\section*{Question}

\textbf{Landau levels with the $1/c^2$ correction: does the spin degeneracy survive?}

For an electron with $g=2$ in a uniform magnetic field, the spin-up state of one oscillator level has the same energy as the spin-down state of the next, and the lowest level lies at zero. I tried to add the relativistic correction by taking $-p^4/8m^3c^2$ and replacing $\mathbf p$ by the kinetic momentum $\boldsymbol\pi$. The pairs then split and the lowest level moves. Is that real, or have I used the wrong operator? I would also like to know how the cyclotron frequency changes, and how to estimate magneto-optical transitions in PbSe at 10 T if I describe the crystal by a Dirac-like two-band model.

\section*{Answer}

The correction is $-(\boldsymbol\sigma\cdot\boldsymbol\pi)^4/8m^3c^2$, which differs from your operator by spin-dependent and constant terms. It leaves the pairs degenerate and the lowest level in place, and it lowers the cyclotron frequency. The eight problems below derive these statements and apply them.

\textbf{Conventions.} Units are SI. The electron has mass $m$ and charge $-e$, with $e>0$. The field $\mathbf B=B\hat{\mathbf z}$, with $B>0$, is static and uniform, and the gauge is $\mathbf A=(0,Bx,0)$. There is no scalar potential and no anomalous magnetic moment. With the Pauli matrices $\boldsymbol\sigma$, define
\begin{equation}
\boldsymbol\pi=\mathbf p+e\mathbf A,\qquad Q=\boldsymbol\sigma\cdot\boldsymbol\pi,\qquad h=\frac{Q^2}{2m},\qquad \omega_c=\frac{eB}{m}.
\end{equation}
The Dirac Hamiltonian acts on a pair of two-component spinors $\varphi$ and $\chi$:
\begin{equation}\label{dirac}
H=\begin{pmatrix}mc^2&cQ\\ cQ&-mc^2\end{pmatrix},\qquad \Psi=\begin{pmatrix}\varphi\\ \chi\end{pmatrix}.
\end{equation}
A positive eigenvalue of $H$ is written $mc^2+E$. The momentum $p_z$ commutes with $H$ and is treated as a number. Expansions in $1/c^2$ are taken at fixed $m$, $B$ and $p_z$.

\subsection*{Problem 1. The square of $Q$}

Separate $h$ into an orbital term and a spin term.

\textbf{Solution.} The components of the kinetic momentum across the field do not commute:
\begin{equation}\label{comm}
[\pi_x,\pi_y]=-i\hbar e\,(\partial_xA_y-\partial_yA_x)=-i\hbar eB.
\end{equation}
Both commute with $\pi_z=p_z$, so $\boldsymbol\pi\times\boldsymbol\pi=-i\hbar e\mathbf B$. The product rule $\sigma_j\sigma_k=\delta_{jk}+i\epsilon_{jkl}\sigma_l$ then gives
\begin{equation}
Q^2=\boldsymbol\pi^2+i\boldsymbol\sigma\cdot(\boldsymbol\pi\times\boldsymbol\pi)=\boldsymbol\pi^2+\hbar eB\,\sigma_z.
\end{equation}
Dividing by $2m$,
\begin{equation}\label{KZ}
h=K+Z,\qquad K=\frac{\boldsymbol\pi^2}{2m},\qquad Z=\frac{\hbar\omega_c}{2}\,\sigma_z.
\end{equation}
This is the Pauli Hamiltonian with $g=2$. Because the field is uniform, the kinetic term $K$ and the Zeeman term $Z$ commute.

\subsection*{Problem 2. The spectrum of $h$}

Find the eigenvalues $\varepsilon$ of $h$ and the states that share each of them.

\textbf{Solution.} Put $b=\sqrt{2\hbar eB}$ and $a=(\pi_x-i\pi_y)/b$. Equation \eqref{comm} gives $[a,a^\dagger]=2i[\pi_x,\pi_y]/b^2=1$, so $a^\dagger a$ has the eigenvalues $n=0,1,2,\dots$ of a harmonic oscillator. The label for the position of the orbit centre is suppressed, since none of the operators used here changes it. In terms of $a$,
\begin{equation}\label{Qmat}
Q=\begin{pmatrix}p_z&ba\\ ba^\dagger&-p_z\end{pmatrix},\qquad
Q^2=p_z^2+b^2\begin{pmatrix}a^\dagger a+1&0\\ 0&a^\dagger a\end{pmatrix}.
\end{equation}
Since $b^2/2m=\hbar\omega_c$, the state with oscillator number $n$ and spin projection $m_s=\pm\tfrac12$ has
\begin{equation}\label{eps}
\varepsilon_N=N\hbar\omega_c+\frac{p_z^2}{2m},\qquad N=n+\tfrac12+m_s=0,1,2,\dots
\end{equation}
Each $N\ge1$ belongs to the two states
\begin{equation}
u_N=|n=N-1,\uparrow\rangle,\qquad d_N=|n=N,\downarrow\rangle,
\end{equation}
which form the spin pair. The level $N=0$ contains the single state $d_0$, whose Zeeman energy $-\hbar\omega_c/2$ cancels the zero-point energy of the orbit. At $p_z=0$, equation \eqref{Qmat} gives
\begin{equation}\label{swap}
Qd_N=b\sqrt N\,u_N,\qquad Qu_N=b\sqrt N\,d_N,\qquad Qd_0=0.
\end{equation}
Thus $Q$ exchanges the members of a pair and annihilates the unpaired state.

\subsection*{Problem 3. Elimination of the small component}

Derive the two-component Hamiltonian for positive energies through order $1/c^2$, assuming $\varepsilon\ll mc^2$.

\textbf{Solution.} The two rows of $H\Psi=(mc^2+E)\Psi$ read
\begin{equation}
E\varphi=cQ\chi,\qquad (2mc^2+E)\chi=cQ\varphi.
\end{equation}
The factor $2mc^2+E$ is a positive number, so the second equation gives $\chi=cQ\varphi/(2mc^2+E)$. Substitution in the first yields, without any expansion,
\begin{equation}\label{elim}
h\varphi=E\left(1+\frac{E}{2mc^2}\right)\varphi.
\end{equation}
The large component is therefore an eigenfunction of $h$, and its eigenvalue obeys $\varepsilon=E+E^2/2mc^2$. At lowest order $E=\varepsilon$. Inserting this in the term that already carries $1/c^2$ gives $E=\varepsilon-\varepsilon^2/2mc^2+O(c^{-4})$. This holds for every eigenfunction of $h$, so the operator that generates these energies is
\begin{equation}\label{Heff}
H_{\mathrm{eff}}=h-\frac{h^2}{2mc^2}
=\frac{(\boldsymbol\sigma\cdot\boldsymbol\pi)^2}{2m}-\frac{(\boldsymbol\sigma\cdot\boldsymbol\pi)^4}{8m^3c^2}.
\end{equation}
The small component carries part of the norm:
\begin{equation}
\langle\Psi|\Psi\rangle=\langle\varphi|\left(1+\frac{h}{2mc^2}\right)|\varphi\rangle+O(c^{-4}).
\end{equation}
The normalised two-component wave function is accordingly $\psi=(1+h/4mc^2)\varphi$ to this order. The rescaling factor commutes with $h$, so $\psi$ is governed by the same operator \eqref{Heff}.

\subsection*{Problem 4. The corrected levels}

Find the levels of $H_{\mathrm{eff}}$, and explain the splitting produced by $-\boldsymbol\pi^4/8m^3c^2$.

\textbf{Solution.} Since $H_{\mathrm{eff}}$ is a function of $h$, the states $u_N$ and $d_N$ remain eigenstates, with
\begin{equation}\label{levels}
\boxed{E_N=\varepsilon_N-\frac{\varepsilon_N^2}{2mc^2}},\qquad \varepsilon_N=N\hbar\omega_c+\frac{p_z^2}{2m}.
\end{equation}
The numbers $n$ and $m_s$ enter through $N$ alone, so each pair stays degenerate. For $N=0$ the energy is $p_z^2/2m-p_z^4/8m^3c^2$. It is independent of $B$, and it is zero at $p_z=0$.

To find what the replacement $\mathbf p\to\boldsymbol\pi$ misses, expand the correction with \eqref{KZ}:
\begin{equation}\label{three}
-\frac{h^2}{2mc^2}=-\frac{K^2}{2mc^2}-\frac{KZ}{mc^2}-\frac{Z^2}{2mc^2}.
\end{equation}
The first term is your operator $-\boldsymbol\pi^4/8m^3c^2$. In the state $u_N$ one has $Z=\hbar\omega_c/2$ and $K=\varepsilon_N-\hbar\omega_c/2$. In the state $d_N$ one has $Z=-\hbar\omega_c/2$ and $K=\varepsilon_N+\hbar\omega_c/2$. The first term therefore places $u_N$ above $d_N$ by
\begin{equation}
\frac{(\varepsilon_N+\hbar\omega_c/2)^2-(\varepsilon_N-\hbar\omega_c/2)^2}{2mc^2}=\frac{\varepsilon_N\hbar\omega_c}{mc^2}.
\end{equation}
The second term multiplies the Zeeman energy by $1-K/mc^2$. Its contribution to the same difference is
\begin{equation}
-\frac{\hbar\omega_c}{2mc^2}\left[\left(\varepsilon_N-\frac{\hbar\omega_c}{2}\right)+\left(\varepsilon_N+\frac{\hbar\omega_c}{2}\right)\right]=-\frac{\varepsilon_N\hbar\omega_c}{mc^2},
\end{equation}
which cancels the splitting. The third term shifts both states equally. For $d_0$ at $p_z=0$ the three terms of \eqref{three} are $-\tfrac18$, $+\tfrac14$ and $-\tfrac18$ times $(\hbar\omega_c)^2/mc^2$, and their sum is zero. Both effects you found come from omitting the last two terms.

\subsection*{Problem 5. The closed form and a bound on the remainder}

Diagonalise \eqref{dirac} without expansion, and bound the error of \eqref{levels}.

\textbf{Solution.} Let $\phi$ be one of the normalised states $u_N$, $d_N$, with $\varepsilon_N>0$, and put $\tilde\phi=Q\phi/\sqrt{2m\varepsilon_N}$. Then $\tilde\phi$ is normalised too, and $Q\tilde\phi=\sqrt{2m\varepsilon_N}\,\phi$. On the two spinors $(\phi,0)$ and $(0,\tilde\phi)$, the Hamiltonian is a $2\times2$ matrix with diagonal elements $\pm mc^2$ and off-diagonal elements $c\sqrt{2m\varepsilon_N}$. The same is true with $\phi$ and $\tilde\phi$ interchanged. The eigenvalues are $\pm W_N$, where
\begin{equation}\label{closed}
W_N=\sqrt{m^2c^4+2mc^2\varepsilon_N}.
\end{equation}
The eigenvectors for $+W_N$ and $-W_N$ can be chosen as
\begin{equation}\label{vec}
\Psi_+(\phi)=\begin{pmatrix}C_N\phi\\ S_N\tilde\phi\end{pmatrix},\qquad
\Psi_-(\phi)=\begin{pmatrix}-S_N\tilde\phi\\ C_N\phi\end{pmatrix}.
\end{equation}
Here $C_N=\cos\theta_N$, $S_N=\sin\theta_N$ and $\tan2\theta_N=\sqrt{2\varepsilon_N/mc^2}$, with $0\le\theta_N<\pi/4$. For $N=0$ and $p_z=0$ the same formulas hold with $S_0=0$ and the terms in $\tilde\phi$ dropped, because $Qd_0=0$. Equation \eqref{closed} depends on the state through $\varepsilon_N$, so the pairing and the field independence of the $N=0$ level hold to all orders in $1/c^2$.

For the error, put $t=\varepsilon_N/mc^2$ and write
\begin{equation}
W_N-mc^2-E_N=mc^2\,r(t),\qquad r(t)=\sqrt{1+2t}-1-t+\frac{t^2}{2},
\end{equation}
with $E_N$ from \eqref{levels}. The function $r$ and its first two derivatives vanish at $t=0$. Its third derivative, $3(1+2t)^{-5/2}$, lies between $0$ and $3$ for $t\ge0$. Integrating this inequality twice, and then once more, gives
\begin{equation}\label{bound}
0\le r'(t)\le\tfrac32t^2,\qquad 0\le r(t)\le\tfrac12t^3.
\end{equation}
The corrected level \eqref{levels} thus lies below the Dirac level by at most $\varepsilon_N^3/2m^2c^4$.

\subsection*{Problem 6. Selection rules}

Find the transitions driven by light polarised perpendicular to $\mathbf B$. Treat the light to first order and in the dipole approximation, as a spatially uniform addition $\delta\mathbf A$ to the vector potential.

\textbf{Solution.} With $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$, the change of \eqref{dirac} is
\begin{equation}
\delta H=ec\left[\alpha_+(\delta A_x-i\,\delta A_y)+\alpha_-(\delta A_x+i\,\delta A_y)\right],\qquad
\alpha_\pm=\begin{pmatrix}0&\sigma_\pm\\ \sigma_\pm&0\end{pmatrix}.
\end{equation}
A field that rotates counterclockwise in the $xy$ plane is absorbed through $\alpha_+$, and one that rotates clockwise is absorbed through $\alpha_-$. Both operators conserve $p_z$.

The operator $\hat N=a^\dagger a+(1+\sigma_z)/2$ has the eigenvalue $N$. It commutes with $Q=b(\sigma_+a+\sigma_-a^\dagger)+p_z\sigma_z$, and hence with $H$. Since $[\hat N,\alpha_\pm]=\pm\alpha_\pm$, the selection rule is
\begin{equation}
\Delta N=\pm1,\qquad \Delta p_z=0.
\end{equation}
At $p_z=0$ the amplitudes follow from \eqref{swap} and \eqref{vec}, together with $\sigma_+d_N=u_{N+1}$ and $\sigma_+u_N=0$. Within the positive branch,
\begin{equation}
\begin{aligned}
\langle\Psi_+(d_{N+1})|\alpha_+|\Psi_+(d_N)\rangle&=C_NS_{N+1},\\
\langle\Psi_+(u_{N+1})|\alpha_+|\Psi_+(u_N)\rangle&=S_NC_{N+1}\qquad(N\ge1).
\end{aligned}
\end{equation}
These are the cyclotron transitions. From the negative to the positive branch,
\begin{equation}
\langle\Psi_+(u_{N+1})|\alpha_+|\Psi_-(d_N)\rangle
=\langle\Psi_+(d_N)|\alpha_-|\Psi_-(u_{N+1})\rangle=C_NC_{N+1}.
\end{equation}
None of these amplitudes vanishes. Provided that the initial state is occupied and the final state is empty, absorption therefore occurs at the two families of energies
\begin{equation}\label{lines}
\hbar\omega_N=W_{N+1}-W_N,\qquad \hbar\Omega_N=W_{N+1}+W_N.
\end{equation}
Within the positive branch the first family is absorbed through $\alpha_+$, so it appears in one circular polarisation. The second family appears at the same energies in both.

\subsection*{Problem 7. The cyclotron frequency}

Find $\omega_N$ through order $1/c^2$, bound its error, and relate it to $\Omega_N$.

\textbf{Solution.} Use \eqref{levels} with $\varepsilon_{N+1}-\varepsilon_N=\hbar\omega_c$ and $\varepsilon_{N+1}^2-\varepsilon_N^2=\hbar\omega_c(2\varepsilon_N+\hbar\omega_c)$. Denoting the result through order $1/c^2$ by a superscript $(1)$,
\begin{equation}
\omega_N^{(1)}=\frac{E_{N+1}-E_N}{\hbar}
=\omega_c\left[1-\left(N+\tfrac12\right)\frac{\hbar\omega_c}{mc^2}-\frac{p_z^2}{2m^2c^2}\right].
\end{equation}
At $p_z=0$ the cyclotron frequency falls by the fraction
\begin{equation}\label{frac}
\boxed{f_N=\frac{\omega_c-\omega_N^{(1)}}{\omega_c}=\left(N+\tfrac12\right)\frac{\hbar\omega_c}{mc^2}}.
\end{equation}
Motion along the field lowers it by the further fraction $p_z^2/2m^2c^2$. The single nonrelativistic line becomes a series of lines, spaced to this order by $(\hbar\omega_c)^2/mc^2$ in energy, and the two members of a spin pair absorb at the same frequency. The line $0\to1$ shifts although its lower level is fixed, because its upper level drops.

At $p_z=0$ the error of $\hbar\omega_N^{(1)}$ is $mc^2$ times the integral of $r'$ from $t=N\hbar\omega_c/mc^2$ to $t=(N+1)\hbar\omega_c/mc^2$. The first inequality in \eqref{bound} gives
\begin{equation}\label{err}
0\le\hbar\omega_N-\hbar\omega_N^{(1)}\le\delta_N,\qquad
\delta_N=(3N^2+3N+1)\frac{(\hbar\omega_c)^3}{2m^2c^4}.
\end{equation}
Finally, multiplying the two energies in \eqref{lines} and using \eqref{closed} gives
\begin{equation}\label{prod}
\hbar\omega_N\cdot\hbar\Omega_N=W_{N+1}^2-W_N^2=2mc^2\,\hbar\omega_c
\end{equation}
for every $N$ and $p_z$.

\subsection*{Problem 8. A two-band model for PbSe at 10 T}

Represent the crystal by one isotropic valley with a conduction band and a valence band, each doubly degenerate, separated by a gap $E_g$ and coupled by $v\,\boldsymbol\sigma\cdot\boldsymbol\pi$. Here $v$ is a velocity and $\boldsymbol\sigma$ acts on the doublet of each band. The model contains no other bands, no additional Zeeman term, and no interaction of the carriers with each other or with phonons. Take the assumed parameters $E_g=$ 0.3 eV and band-edge mass $m^*=$ 0.08 $m_e$, where $m_e$ is the free-electron mass. The transition energies that follow are those of this model, not measured properties of PbSe.

(a) Find the energy and length scales at $B=$ 10 T. (b) Find the first three cyclotron lines and place them relative to the longitudinal optical (LO) phonon energy of PbSe. (c) Find the first three interband thresholds. In (b) and (c) the light is polarised perpendicular to $\mathbf B$ and is treated as in Problem 6.

\textbf{Solution.} (a) With energies measured from the middle of the gap, the model Hamiltonian is \eqref{dirac} with the replacements
\begin{equation}
c\to v,\qquad mc^2\to\frac{E_g}{2},\qquad m\to m^*=\frac{E_g}{2v^2}.
\end{equation}
The positive branch is the conduction band and the negative branch is the valence band. Equations \eqref{levels} and \eqref{frac} become
\begin{equation}\label{model}
E_N=\varepsilon_N-\frac{\varepsilon_N^2}{E_g},\qquad
f_N=(2N+1)\frac{\hbar\omega_c}{E_g},\qquad \omega_c=\frac{eB}{m^*}.
\end{equation}
The assumed parameters give $v=$ 574 km/s and $\hbar\omega_c=$ 14.47 meV. The expansion parameter $\hbar\omega_c/m^*v^2=2\hbar\omega_c/E_g$ is 0.0965. For the highest level needed below, $N=3$ at $p_z=0$, one has $t=$ 0.289.

A continuum Hamiltonian presupposes that the magnetic length $\ell=\sqrt{\hbar/eB}$ is large compared with the lattice constant. Here $\ell=$ 8.11 nm, which is 13.2 times the compiled lattice constant of PbSe, 6.124 \AA{} (listed in arXiv:1512.09373).

(b) Each $W_N$ increases with $p_z^2$. Hence $\hbar\Omega_N$ has its minimum at $p_z=0$, and by \eqref{prod} $\hbar\omega_N$ has its maximum there. The table gives these upper edges of the cyclotron lines, from \eqref{model} and from the closed form \eqref{lines}, with the bound \eqref{err}. Energies are in meV.

\begin{center}
\begin{tabular}{ccccc}
Transition & $f_N$ (\%) & $\hbar\omega_N^{(1)}$ & $\hbar\omega_N$ & $\delta_N$\\ \hline
$0\to1$ & 4.8 & 13.77 & 13.83 & 0.07\\
$1\to2$ & 14.5 & 12.38 & 12.75 & 0.47\\
$2\to3$ & 24.1 & 10.98 & 11.89 & 1.28
\end{tabular}
\end{center}

In each row the first-order energy lies below the closed form by less than $\delta_N$, and it is closer to the closed form than the uncorrected $\hbar\omega_c$ is. The first two lines are separated by 1.40 meV at first order and by 1.08 meV in the closed form.

How far in field does the first-order cyclotron frequency follow the closed form? The plot shows $\omega_N/\omega_c$ and $\omega_N^{(1)}/\omega_c=1-f_N$ against $B$ for the three lines at $p_z=0$, with $E_g=$ 0.3 eV and $m^*=$ 0.08 $m_e$ held fixed. The two agree at low field, where the lines fan out from $\omega_c$, but the closed form bends upward from each straight first-order line, sooner for larger $N$: at 10 T the first-order frequency is too low by 0.4\% for $0\to1$ and by 7.7\% for $2\to3$.

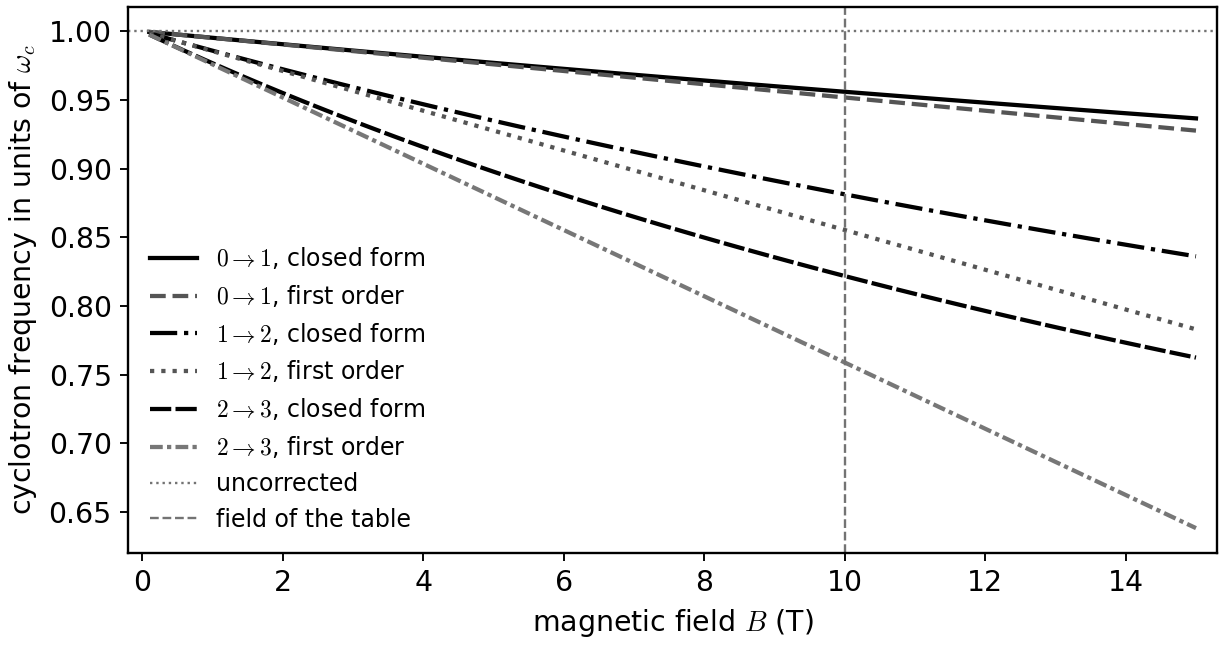

The compiled LO wavenumber of PbSe, 146.7 cm$^{-1}$ at 300 K (Rakita 2019), corresponds to $E_{\mathrm{LO}}=$ 18.19 meV. This exceeds $\hbar\omega_c$, so all cyclotron lines of the model lie below the phonon energy at 10 T. The line $0\to1$ starts from $E=0$, so it reaches the phonon energy when $E=E_{\mathrm{LO}}$ and $\varepsilon=\hbar\omega_c$ in \eqref{elim}. The field required is
\begin{equation}
B_{\mathrm{LO}}=\frac{m^*E_{\mathrm{LO}}}{\hbar e}\left(1+\frac{E_{\mathrm{LO}}}{E_g}\right).
\end{equation}
This is 13.3 T, compared with 12.6 T for a parabolic band of the same mass.

(c) For light polarised perpendicular to $\mathbf B$, the interband transitions join valence level $N$ to conduction level $N+1$, or valence level $N+1$ to conduction level $N$. Their thresholds at $p_z=0$ are, to first order,
\begin{equation}
\hbar\Omega_N^{(1)}=E_g+E_N+E_{N+1}
=E_g+(2N+1)\hbar\omega_c-\left[N^2+(N+1)^2\right]\frac{(\hbar\omega_c)^2}{E_g}.
\end{equation}
The first two terms on the right are the result for parabolic bands. In meV:

\begin{center}
\begin{tabular}{cccc}
$N$ & Parabolic & $\hbar\Omega_N^{(1)}$ & $\hbar\Omega_N$\\ \hline
$0$ & 314.5 & 313.8 & 313.8\\
$1$ & 343.4 & 339.9 & 340.4\\
$2$ & 372.4 & 363.3 & 365.1
\end{tabular}
\end{center}

The two $N=0$ levels stay at the band edges, separated by $E_g$ at every field, but the rule $\Delta N=\pm1$ forbids the transition between them in this polarisation. The lowest threshold therefore exceeds the gap by the energy of the $0\to1$ cyclotron line, $\hbar\Omega_0=E_g+\hbar\omega_0$. At 10 T the correction lowers both lines of the model by $(\hbar\omega_c)^2/E_g=$ 0.70 meV, which is 4.8\% of the cyclotron energy, and it splits neither of them.